# Bernoulli expansion of the unitary coupled-cluster Hamiltonian

Unitary coupled-cluster (UCC) theory transforms the Hamiltonian with $e^{s}$, where $s$ is anti-Hermitian. Expanded directly, the transformed Hamiltonian contains the Fock operator in nested commutators of every depth. We shall use the UCC equations to remove all of these but the first. At each **Predict**, work out your answer before reading on.

## 1. Premises

**Basis.** The electrons occupy a finite orthonormal set of spin orbitals, so every operator is a finite matrix. The reference $|0\rangle$ is a Hartree–Fock determinant with canonical orbital energies $\varepsilon_p$. The labels $i,j$ denote occupied orbitals and $a,b$ virtual ones.

**Hamiltonian.** The Hermitian Hamiltonian is measured from the Hartree–Fock energy and split as

$$H=F+V,\qquad F=\sum_p\varepsilon_p\,a_p^\dagger a_p-\sum_i\varepsilon_i .$$

Thus $F|0\rangle=0$ and $\langle0|V|0\rangle=0$.

**Generator.** Choose a set $M$ of distinct excitation strings $\tau_\mu$, such as $a_a^\dagger a_i$ and $a_a^\dagger a_b^\dagger a_j a_i$. The determinants $|\mu\rangle=\tau_\mu|0\rangle$ are orthonormal, and $\tau_\mu^\dagger|0\rangle=0$. With amplitudes $t_\mu$, define

$$s=\sum_{\mu\in M}\left(t_\mu\tau_\mu-t_\mu^*\tau_\mu^\dagger\right),\qquad \bar H=e^{-s}He^{s}.$$

Since $s^\dagger=-s$, the transformation is unitary and $\bar H$ is Hermitian.

**UCC equations.** The amplitudes and the correlation energy are defined by projection:

$$\langle\mu|\bar H|0\rangle=0\quad(\mu\in M),\qquad E_c=\langle0|\bar H|0\rangle. \tag{1}$$

A last premise, that $s$ is small enough for the series to converge, is made precise in Section 5.

## 2. The parts N and R

For any operator $X$, define

$$X_N=\sum_{\mu\in M}\left(\langle\mu|X|0\rangle\,\tau_\mu+\langle0|X|\mu\rangle\,\tau_\mu^\dagger\right),\qquad X_R=X-X_N. \tag{2}$$

To interpret this, write $X$ in normal order with respect to $|0\rangle$. Every string containing $a_a$ or $a_i^\dagger$ then annihilates $|0\rangle$, so $\langle\mu|X|0\rangle$ is the coefficient of the pure excitation $\tau_\mu$. Likewise, $\langle0|X|\mu\rangle$ is the coefficient of $\tau_\mu^\dagger$.

Hence $X_N$ is the excitation and de-excitation part of $X$ within $M$. The rest, $X_R$, contains the constant, the mixed strings, and any pure excitations or de-excitations outside $M$. Definition (2) leaves each $\tau_\mu$ and $\tau_\mu^\dagger$ unchanged, so $(X_N)_N=X_N$ and $(X_R)_N=0$.

> **Predict.** How do the amplitude equations (1) read in this notation?

They set the excitation coefficients of $\bar H$ to zero. Because $\bar H$ is Hermitian, the de-excitation coefficients are their complex conjugates and vanish too. The equations are therefore equivalent to $\bar H_N=0$.

Also $F_N=0$, because $F$ annihilates both $|0\rangle$ and $\langle0|$. For the operator $W=\bar H-F$, the UCC equations become

$$W_N=0,\qquad\text{that is,}\qquad W=W_R. \tag{3}$$

> **Predict.** What is the R part of $[F,s]$?

From $[F,a_p^\dagger]=\varepsilon_pa_p^\dagger$ and $[F,a_p]=-\varepsilon_pa_p$ we obtain $[F,\tau_\mu]=D_\mu\tau_\mu$. Here $D_\mu$ is the sum of the virtual orbital energies in the string minus the sum of the occupied ones. Taking the adjoint gives $[F,\tau_\mu^\dagger]=-D_\mu\tau_\mu^\dagger$, so

$$[F,s]=\sum_{\mu\in M}D_\mu\left(t_\mu\tau_\mu+t_\mu^*\tau_\mu^\dagger\right),\qquad [F,s]_R=0. \tag{4}$$

## 3. The direct expansion

Introduce the linear map $L$ that takes a commutator with $s$:

$$LX=[X,s],\qquad L^2X=[[X,s],s],\quad\ldots$$

The operator $X(u)=e^{-us}Xe^{us}$ obeys $dX/du=LX(u)$, with $X(0)=X$. Its value at $u=1$ is therefore $e^LX$, and

$$\bar H=e^LH=\sum_{n=0}^\infty\frac{L^n(F+V)}{n!}. \tag{5}$$

We call this the direct series. Subtract $F$ and factor one $L$ out of $e^L-1$:

$$W=\Phi(L)\,LF+e^LV,\qquad \Phi(z)=\frac{e^z-1}{z}=\sum_{n=0}^\infty\frac{z^n}{(n+1)!}. \tag{6}$$

The map $\Phi(L)$ is defined by its power series, so no inverse of $L$ is needed.

> **Predict.** Which function of $L$ must act on (6) to leave $F$ in a single commutator?

## 4. The Bernoulli numbers enter

The required function is the reciprocal of $\Phi$, which is the generating function of the Bernoulli numbers $B_n$:

$$B(z)=\frac{z}{e^z-1}=\sum_{n=0}^\infty b_nz^n,\qquad b_n=\frac{B_n}{n!}.$$

This definition fixes the convention $B_1=-1/2$. The poles nearest the origin are at $z=\pm2\pi i$, so the series converges for $|z|<2\pi$.

Comparing powers of $z$ in $B(z)\Phi(z)=1$ gives $b_0=1$ and, for $n\ge1$,

$$b_n=-\sum_{k=0}^{n-1}\frac{b_k}{(n-k+1)!}.$$

The first values are

$$b_1=-\frac12,\qquad b_2=-\frac16+\frac14=\frac1{12},\qquad b_3=0,\qquad b_4=-\frac1{720}.$$

Acting on (6) with $B(L)$ also produces the product $B(L)e^L$ in front of $V$.

> **Predict.** Write $B(z)e^z$ as a single Bernoulli function.

Dividing numerator and denominator by $e^z$ gives

$$B(z)e^z=\frac{z}{1-e^{-z}}=B(-z).$$

Power series in the same map $L$ multiply like series in $z$. Provided the norm of $L$ is below $2\pi$, equation (6) thus becomes

$$B(L)\,W=LF+B(-L)\,V. \tag{7}$$

Separate the term $b_0=1$ on the left and move the others to the right:

$$W=LF+B(-L)\,V-\sum_{k=1}^\infty b_kL^kW. \tag{8}$$

The UCC equations have not yet been used, so (7) and (8) hold whether or not the amplitudes solve them.

## 5. Using the UCC equations iteratively

> **Predict.** Repeated substitution of (8) into itself would put $LF$ back inside further commutators. Which replacement prevents this?

At a solution, (3) lets us replace $W$ on the right by $W_R$, and by (4) the R part contains no $LF$. To make this an iteration that is defined for trial amplitudes as well, let $G$ be the solution of

$$G=LF+B(-L)\,V-\sum_{k=1}^\infty b_kL^kG_R. \tag{9}$$

Use the spectral norm for operators and the induced norm for maps. Let $\ell\le2\|s\|$ be the norm of $L$, and let $\rho$ be the norm of the map $X\mapsto X_R$. Our convergence premise is

$$\ell<2\pi,\qquad \rho\sum_{k=1}^\infty|b_k|\,\ell^k<1. \tag{10}$$

It holds for sufficiently small $s$, because the sum tends to zero with $\ell$.

Under (10), the right side of (9) is a contraction in $G$. By the Banach fixed-point theorem, (9) has a unique solution and iteration converges to it. The resulting series converges absolutely, so it may be regrouped by powers of $s$.

When $s$ solves the UCC equations, $W$ satisfies (9). Uniqueness then gives $G=W$, or $\bar H=F+G$.

Write $G=\sum_nG^{(n)}$, where $G^{(n)}$ contains $n$ commutators with $s$. Taking the R part does not change this count. Equating terms of equal degree in (9) gives $G^{(0)}=V$ and, for $n\ge1$,

$$G^{(n)}=\delta_{n1}\,LF+(-1)^nb_nL^nV-\sum_{k=1}^nb_kL^kG^{(n-k)}_R. \tag{11}$$

## 6. The terms, one at a time

**One commutator.** With $b_1=-1/2$ and $G^{(0)}_R=V_R$,

$$G^{(1)}=[F,s]+\tfrac12[V,s]+\tfrac12[V_R,s].$$

By (4), its R part is

$$G^{(1)}_R=\tfrac12[V,s]_R+\tfrac12[V_R,s]_R.$$

> **Predict.** Set $n=2$ in (11). How can $V_N$ appear, when the recursion mentions just $V$ and R parts?

**Two commutators.** The recursion gives

$$G^{(2)}=\tfrac1{12}L^{2}V+\tfrac12LG^{(1)}_R-\tfrac1{12}L^{2}V_R.$$

The first and last terms combine through $V-V_R=V_N$. Inserting $G^{(1)}_R$ in the middle term yields

$$G^{(2)}=\tfrac1{12}[[V_N,s],s]+\tfrac14[[V,s]_R,s]+\tfrac14[[V_R,s]_R,s].$$

The coefficient $1/12$ is $b_2$, and each $1/4$ is $b_1^2$.

> **Predict.** Which terms survive at $n=3$, given that $b_3=0$?

**Three commutators.** The terms $k=1$ and $k=2$ of the sum survive:

$$G^{(3)}=\tfrac12LG^{(2)}_R-\tfrac1{12}L^2G^{(1)}_R.$$

Substitution gives

$$\begin{aligned}G^{(3)}={}&\tfrac1{24}[[[V_N,s],s]_R,s]+\tfrac18[[[V,s]_R,s]_R,s]+\tfrac18[[[V_R,s]_R,s]_R,s]\\&-\tfrac1{24}[[[V,s]_R,s],s]-\tfrac1{24}[[[V_R,s]_R,s],s].\end{aligned}$$

**Any number of commutators.** For $n\ge2$, equation (11) builds $G^{(n)}$ from $V$ and the R parts of earlier terms. Neither $G^{(0)}_R$ nor $G^{(1)}_R$ contains $F$. By induction, no $G^{(n)}$ with $n\ge2$ contains $F$, and each is linear in $V$.

**Result.** Under the premises of Section 1 and condition (10), amplitudes that solve the UCC equations satisfy

$$\boxed{\begin{aligned}e^{-s}He^{s}={}&F+V+[F,s]+\tfrac12[V,s]+\tfrac12[V_R,s]\\&+\tfrac1{12}[[V_N,s],s]+\tfrac14[[V,s]_R,s]+\tfrac14[[V_R,s]_R,s]\\&+G^{(3)}+G^{(4)}+\cdots\end{aligned}} \tag{12}$$

The Fock operator occurs in one commutator, and the coefficients are built from products of the numbers $B_n/n!$.

## 7. Can the expansion determine the amplitudes?

> **Predict.** We used the UCC equations to derive (12). Does $\bar H=F+G$ still hold for amplitudes that do not solve them?

Move the sum in (9) to the left. Since $G=G_N+G_R$, that side becomes $G_N+B(L)G_R$. By (7), the right side equals $B(L)W$. Applying $\Phi(L)$ to both sides gives

$$W=G_R+\Phi(L)\,G_N. \tag{13}$$

For general amplitudes, then, $W-G=\tfrac12[G_N,s]+\cdots$, which need not vanish. At first degree in $s$, the direct series and the Bernoulli series differ by $\tfrac12[V_N,s]$.

Equation (13) also proves the converse of Section 5. If $G_N=0$, then $W=G_R$, and so $W_N=0$. Within (10), the equations

$$\langle\mu|G|0\rangle=0\quad(\mu\in M),\qquad E_c=\langle0|G|0\rangle \tag{14}$$

therefore have the same solutions and energies as (1).

## 8. What a truncation keeps

Replace $V$ by $\lambda V$, assume every $D_\mu\ne0$, and follow the solution for which $s\to0$ as $\lambda\to0$. By (4), the lowest order of (14) is

$$\lambda\langle\mu|V|0\rangle+D_\mu t_\mu=0,$$

so $s$ is of order $\lambda$.

> **Predict.** If both series stop after $n\ge1$ commutators, at what order in $\lambda$ do the omitted terms begin?

The direct series omits $L^{n+1}F/(n+1)!$, which is of order $\lambda^{n+1}$. Every term omitted from (12) contains one $V$ and at least $n+1$ factors of $s$, so it is of order $\lambda^{n+2}$ or higher. The Bernoulli form gains one order at the same commutator depth.

For the leading energy, note that

$$\langle0|[X,s]|0\rangle=\sum_{\mu\in M}\left(t_\mu\langle0|X|\mu\rangle+t_\mu^*\langle\mu|X|0\rangle\right).$$

This vanishes whenever $X_N=0$, so $[F,s]$ and $[V_R,s]$ contribute nothing. The term $\tfrac12[V,s]$ leaves

$$E_c=-\lambda^2\sum_{\mu\in M}\frac{|\langle\mu|V|0\rangle|^2}{D_\mu}+O(\lambda^3).$$

When $M$ contains all double excitations, the leading term is the second-order Møller–Plesset energy.

## 9. Illustration: a model of symmetrically stretched H₂O

### The model

Represent the water molecule by two identical, mutually noninteracting O–H bonds, with all other electrons frozen. Each bond has two electrons in two orthonormal orbitals, one on O and one on H, both assigned zero energy. The hopping matrix element is $-\beta$, and two electrons in the same orbital repel with energy $U$.

Stretch both bonds to $\xi$ times a reference length, and let

$$\beta=\beta_0\,e^{-\kappa(\xi-1)}.$$

The assumed parameters are $U$ = 8 eV, $\beta_0$ = 5 eV and $\kappa$ = 2. All results below belong to this model.

The bonding and antibonding orbitals $g$ and $u$ are the normalized sum and difference of the two site orbitals. Their Coulomb and exchange integrals all equal $U/2$, and their Fock energies are $\mp\beta+U/2$. The determinants $g^2$ and $u^2$ have energies $\mp2\beta+U/2$ and are coupled by $U/2$. The configurations $gu$ are odd under exchange of the sites and decouple.

Take for $M$ the pair excitation $g^2\to u^2$ of each bond, with real amplitude $\theta$. Operators on different bonds commute, and (2) acts bond by bond, so the correlation energy is twice that of one bond.

In the basis $(g^2,u^2)$, with Pauli matrices $\sigma_x$ and $\sigma_z$,

$$F=\frac\Delta2(1-\sigma_z),\qquad V=K\sigma_x,\qquad s=\theta\begin{pmatrix}0&-1\\1&0\end{pmatrix},$$

where $\Delta=4\beta$ and $K=U/2$. The N part is off-diagonal and the R part is diagonal, so $V_R=0$ in this space. Matrix multiplication gives

$$L\sigma_x=2\theta\sigma_z,\qquad L\sigma_z=-2\theta\sigma_x.$$

### The series and its sum

> **Predict.** Evaluate $G^{(1)}$, $G^{(2)}$ and $G^{(3)}$. Which of them contribute to the energy?

The formulas of Section 6 give

$$G^{(1)}=\Delta\theta\,\sigma_x+K\theta\,\sigma_z,\qquad G^{(2)}=-\left(\tfrac13+1\right)K\theta^2\sigma_x,\qquad G^{(3)}=\tfrac13K\theta^3\sigma_z.$$

Write $G=r\sigma_x+w\sigma_z$. By (14), the amplitude equation is $r=0$ and the energy per bond is $w$, to which $G^{(1)}$ and $G^{(3)}$ contribute.

To sum the series, use $L^2=-4\theta^2$ on $\sigma_x$ and $\sigma_z$. Equation (6) then gives

$$W=\left(K\cos2\theta+\tfrac12\Delta\sin2\theta\right)\sigma_x+\left(K\sin2\theta+\Delta\sin^2\theta\right)\sigma_z, \tag{15}$$

and the series for $\Phi$ gives

$$\Phi(L)\sigma_x=\frac{\sin2\theta}{2\theta}\,\sigma_x+\frac{\sin^2\theta}{\theta}\,\sigma_z.$$

Insert both in (13) at small $\theta$. The $\sigma_x$ component determines $r$, and the $\sigma_z$ component then determines $w$:

$$r=\Delta\theta+2\theta K\cot2\theta=K+\Delta\theta-\tfrac43K\theta^2-\tfrac{16}{45}K\theta^4-\cdots,$$

$$w=K\tan\theta=K\left(\theta+\tfrac13\theta^3+\tfrac2{15}\theta^5+\cdots\right).$$

The Fock gap $\Delta$ appears once, as (12) requires. Both series converge for $|\theta|<\pi/2$, the distance to the nearest poles.

The root of $r$ that vanishes with $K$ obeys $\tfrac12\tan2\theta=-K/\Delta$. It lies between $-\pi/4$ and $0$, inside the range of convergence at every stretch. Its energy is the lower eigenvalue of $F+V$:

$$w_0=\frac\Delta2\left(1-\sqrt{1+4x^2}\right)=\Delta\left(-x^2+x^4-2x^6+\cdots\right),\qquad x=\frac K\Delta.$$

### Truncated equations

Let $(m,n)$ mean that $m$ commutators are kept in the amplitude equation and $n$ in the energy, with the negative root chosen. The Bernoulli $(2,3)$ scheme solves $K+\Delta\theta-\tfrac43K\theta^2=0$ and gives

$$\theta_B=\frac{-2x}{1+\sqrt{1+16x^2/3}},\qquad w_B=K\left(\theta_B+\tfrac13\theta_B^3\right)=\Delta\left(-x^2+x^4-\tfrac{20}9x^6+\cdots\right).$$

The direct $(2,3)$ scheme follows from expanding (15) in $\theta$. It solves $K(1-2\theta^2)+\Delta\theta=0$ and gives

$$\theta_D=\frac{-2x}{1+\sqrt{1+8x^2}},\qquad w_D=K\left(2\theta_D-\tfrac43\theta_D^3\right)+\Delta\theta_D^2=\Delta\left(-x^2+\tfrac43x^4+\cdots\right).$$

The Bernoulli error thus starts at $x^6$ and the direct error at $x^4$.

> **Predict.** Stretching lowers $\Delta$ and raises $x$. Must the Bernoulli $(2,3)$ energy remain the closer one?

The table gives the two-bond correlation energy $2w_0$ and the error $2(w-w_0)$ of each scheme. The $(4,5)$ scheme uses all the terms displayed in the series for $r$ and $w$.

| $\xi$ | $x$ | $2w_0$ (eV) | Direct (2,3) error (meV) | Bernoulli (2,3) error (meV) | Bernoulli (4,5) error (meV) |
|---|---|---|---|---|---|
| 1 | 0.200 | −1.54 | 17.1 | −0.441 | −0.00585 |
| 1.5 | 0.544 | −3.51 | 141 | −21.6 | −1.32 |
| 2 | 1.48 | −5.74 | 350 | −179 | −22.8 |
| 3 | 10.9 | −7.64 | 454 | −555 | −97.1 |

The Bernoulli $(2,3)$ energy is closer than the direct one in the first three rows, and farther in the last. As $\Delta\to0$, the three energies obey $w_0/K\to-1$, $w_B/K\to-5\sqrt{3}/8$ and $w_D/K\to-2\sqrt{2}/3$. The limiting errors have magnitudes of 8.25% for the Bernoulli scheme and 5.72% for the direct one, so the gain of order at small $x$ does not fix the ranking at large $x$.

The stretch $\xi$ varies continuously in the figure, which shows the magnitude $2|w-w_0|$ of each scheme's error on a logarithmic scale, with $U$ = 8 eV, $\beta_0$ = 5 eV and $\kappa$ = 2 held fixed. The Bernoulli $(2,3)$ error starts far below the direct one but rises faster, and the two curves cross between $\xi$ = 2 and $\xi$ = 3. All three curves level off as $\Delta\to0$, and the Bernoulli $(4,5)$ error remains the smallest over the whole range shown.

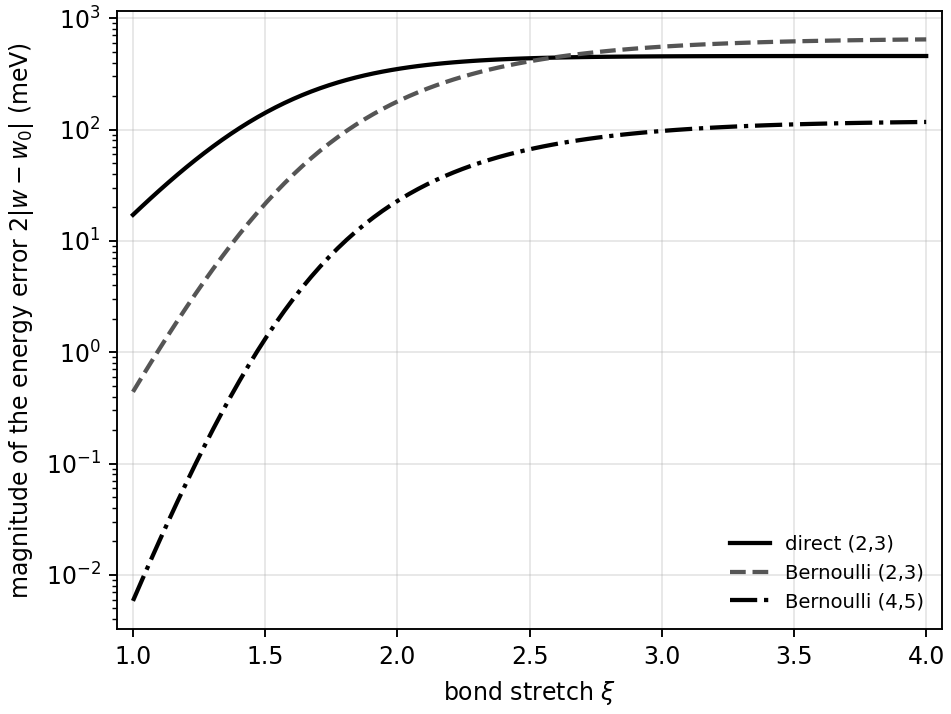

The Bernoulli errors in the table are negative, which shows that a truncation of (12) need not give an upper bound to the lowest eigenvalue. Passing from $(2,3)$ to $(4,5)$ reduces the magnitude of the error in every row, at $\xi$ = 3 from 555 meV to 97.1 meV.